# Initial rate of HBr formation from an equimolar H₂/Br₂ charge

## Problem

A sealed vessel of constant volume holds equal amounts of H₂ and Br₂ at 575 K and a total pressure of 100 kPa. No HBr and no free atoms are present at the start. HBr forms in the gas phase by a radical chain, and the model consists of these five steps:

| Step | Reaction | Rate of the step |
|---|---|---|
| 1, initiation | Br₂ + M → 2 Br + M | $v_1=k_1[\mathrm{Br_2}][\mathrm M]$ |
| 2, propagation | Br + H₂ → HBr + H | $v_2=k_2[\mathrm{Br}][\mathrm{H_2}]$ |
| 3, propagation | H + Br₂ → HBr + Br | $v_3=k_3[\mathrm H][\mathrm{Br_2}]$ |
| 4, inhibition | H + HBr → H₂ + Br | $v_4=k_4[\mathrm H][\mathrm{HBr}]$ |
| 5, termination | 2 Br + M → Br₂ + M | $v_5=k_5[\mathrm{Br}]^2[\mathrm M]$ |

Each $v_i$ counts reaction events in moles per volume and time. One event of step 1 therefore makes two Br atoms, and one event of step 5 removes two. M is any molecule, and all molecules are taken as equally efficient collision partners. The gas is ideal and well mixed, and the walls neither make nor remove atoms.

The temperature dependences are

$$k_2=A_2\,e^{-E_2/RT},\qquad K\equiv\frac{k_1}{k_5}=A_K\,e^{-D/RT},$$

where $D$ is the molar dissociation energy of Br₂ in the model and $A_2$, $A_K$ do not depend on temperature. All kinetic parameters are assumed values of the model:

| Assumed parameter | Value |
|---|---|
| $A_2$ | 10⁸ m³/(mol s) |
| $E_2$ | 80 kJ/mol |
| $A_K$ | 3 × 10⁶ mol/m³ |
| $D$ | 190 kJ/mol |
| $k_5$ at the stated temperature | 10³ m⁶/(mol² s) |
| $k_4/k_3$ at the stated temperature | 0.1 |

Find

1. the rate law for HBr with both atoms in steady state,
2. the initial rate $v_0$, defined as the value of this law at [HBr] = 0 and the initial reactant concentrations,
3. the time that the Br atoms need to reach their steady state, and the HBr formed meanwhile,
4. the apparent activation energy of $v_0$, and the factor by which $v_0$ grows when the temperature is 10 K higher at the same concentrations.

## Solution

### 1. Rate law

Step 2 makes H atoms, and steps 3 and 4 consume them. The steady state of H requires

$$v_2=v_3+v_4 .$$

The balance of Br atoms is

$$\frac{d[\mathrm{Br}]}{dt}=2v_1-2v_5-v_2+v_3+v_4=0 .$$

By the H balance the last three terms cancel, so $v_1=v_5$. The factor [M] stands on both sides and drops out:

$$[\mathrm{Br}]_s=\sqrt{K[\mathrm{Br_2}]} .$$

The H balance then gives

$$[\mathrm H]_s=\frac{k_2[\mathrm{Br}]_s[\mathrm{H_2}]}{k_3[\mathrm{Br_2}]+k_4[\mathrm{HBr}]} .$$

Steps 2 and 3 each make one HBr, and step 4 consumes one. Because $v_2-v_4=v_3$,

$$\frac{d[\mathrm{HBr}]}{dt}=v_2+v_3-v_4=2v_3=2k_3[\mathrm H]_s[\mathrm{Br_2}] .$$

Inserting $[\mathrm H]_s$ and dividing numerator and denominator by $k_3[\mathrm{Br_2}]$ yields the Bodenstein–Lind form

$$\boxed{\frac{d[\mathrm{HBr}]}{dt}=\frac{2k_2K^{1/2}[\mathrm{H_2}][\mathrm{Br_2}]^{1/2}}{1+\dfrac{k_4[\mathrm{HBr}]}{k_3[\mathrm{Br_2}]}}}$$

### 2. Initial rate

At [HBr] = 0 the denominator is 1. With the initial concentration $c_0$ of each reactant,

$$v_0=2k_2K^{1/2}c_0^{3/2},\qquad c_0=\frac{P}{2RT} .$$

The inputs at 575 K are

- $c_0$ = 10.5 mol/m³
- $k_2$ = 5.40 m³/(mol s)
- $K$ = 1.65 × 10⁻¹¹ mol/m³

The steady concentration of Br atoms follows as

$[\mathrm{Br}]_s$ = √[(1.65 × 10⁻¹¹ mol/m³) × (10.5 mol/m³)] = 1.31 × 10⁻⁵ mol/m³.

Since $v_0=2k_2[\mathrm{Br}]_s c_0$,

$v_0$ = 2 × (5.40 m³/(mol s)) × (1.31 × 10⁻⁵ mol/m³) × (10.5 mol/m³)

**$v_0$ = 0.00148 mol/(m³ s).**

Multiplied by $RT$, this is a rise of the HBr partial pressure by 7.10 Pa/s. Each Br₂ consumed by the chain gives two HBr, so the fraction of Br₂ converted per minute at this rate is $v_0\,(1\ \mathrm{min})/(2c_0)$ = 0.426 %.

### 3. Build-up of the Br atoms

The vessel starts without atoms, so the rate begins at zero and approaches $v_0$ as Br accumulates. Let H stay in steady state while Br does not. With Br₂ held at $c_0$, the Br balance becomes

$$\frac{d[\mathrm{Br}]}{dt}=2k_5[\mathrm M]\left([\mathrm{Br}]_s^2-[\mathrm{Br}]^2\right).$$

Its solution from [Br] = 0 is

$$[\mathrm{Br}]=[\mathrm{Br}]_s\tanh\frac{t}{\tau},\qquad \tau=\frac{1}{2k_5[\mathrm M][\mathrm{Br}]_s} .$$

Here $[\mathrm M]=2c_0$ = 20.9 mol/m³, and therefore

$\tau$ = 1/[2 × (10³ m⁶/(mol² s)) × (20.9 mol/m³) × (1.31 × 10⁻⁵ mol/m³)] = 1.82 s.

At $t=5\tau$ = 9.10 s, [Br] is 0.99991 of its steady value. During the build-up the rate does not exceed $v_0$, so the HBr formed by then is at most

$5\tau v_0$ = (9.10 s) × (0.00148 mol/(m³ s)) = 0.0135 mol/m³,

which is 0.129 % of $c_0$. Conservation of bromine atoms leaves at least $c_0-(5\tau v_0+[\mathrm{Br}]_s)/2$ of Br₂. The inhibition term $k_4[\mathrm{HBr}]/(k_3[\mathrm{Br_2}])$ is then at most 1.29 × 10⁻⁴, compared with the 1 beside it. In this model the Br atoms thus reach their steady state while less than 1 % of the initial Br₂ has been consumed by the chain.

Adding N₂ at fixed [H₂] and [Br₂] raises [M]. This shortens $\tau$ in proportion to 1/[M] and leaves $v_0$ unchanged, because $v_0$ contains $k_1$ and $k_5$ through their ratio.

The plot below shows the build-up of Br at 575 K with Br₂ held at $c_0$ = 10.5 mol/m³, once without added gas and once with enough N₂ to make [M] four times as large. Both curves approach the same steady value, but with N₂ each level is reached in a quarter of the time.

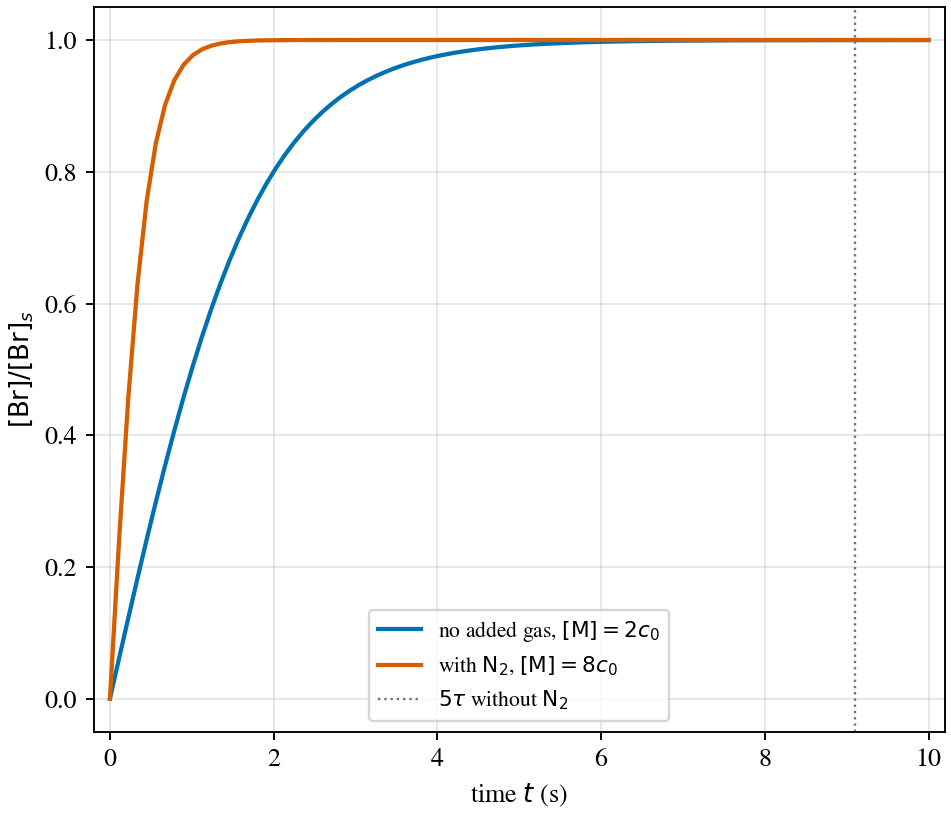

### 4. Temperature dependence

Define the apparent activation energy at fixed concentrations by

$$E_{\mathrm{app}}=RT^2\left(\frac{\partial\ln v_0}{\partial T}\right)_{[\mathrm{H_2}],[\mathrm{Br_2}]} .$$

The factor $k_2$ contributes $E_2$. The factor $K^{1/2}$ contributes $D/2$, since the square root halves the exponent. Hence

$$E_{\mathrm{app}}=E_2+\frac D2 .$$

Numerically, $E_{\mathrm{app}}$ = 80 kJ/mol + (190 kJ/mol)/2 = **175 kJ/mol**.

For a second vessel filled to the same concentrations and held at $T'=T+\Delta T$, with $\Delta T$ = 10 K,

$$\frac{v_0(T')}{v_0(T)}=\exp\left[\frac{E_{\mathrm{app}}}{R}\left(\frac1T-\frac1{T'}\right)\right],$$

which gives a factor of **1.87**.

If the two vessels are instead filled to the same total pressure, $c_0^{3/2}$ varies as $T^{-3/2}$. The apparent activation energy at fixed pressure is then

$$E_{\mathrm{app},P}=E_2+\frac D2-\frac32RT,$$

or 168 kJ/mol at 575 K. An Arrhenius plot of initial rates therefore needs a statement of which quantity was held fixed.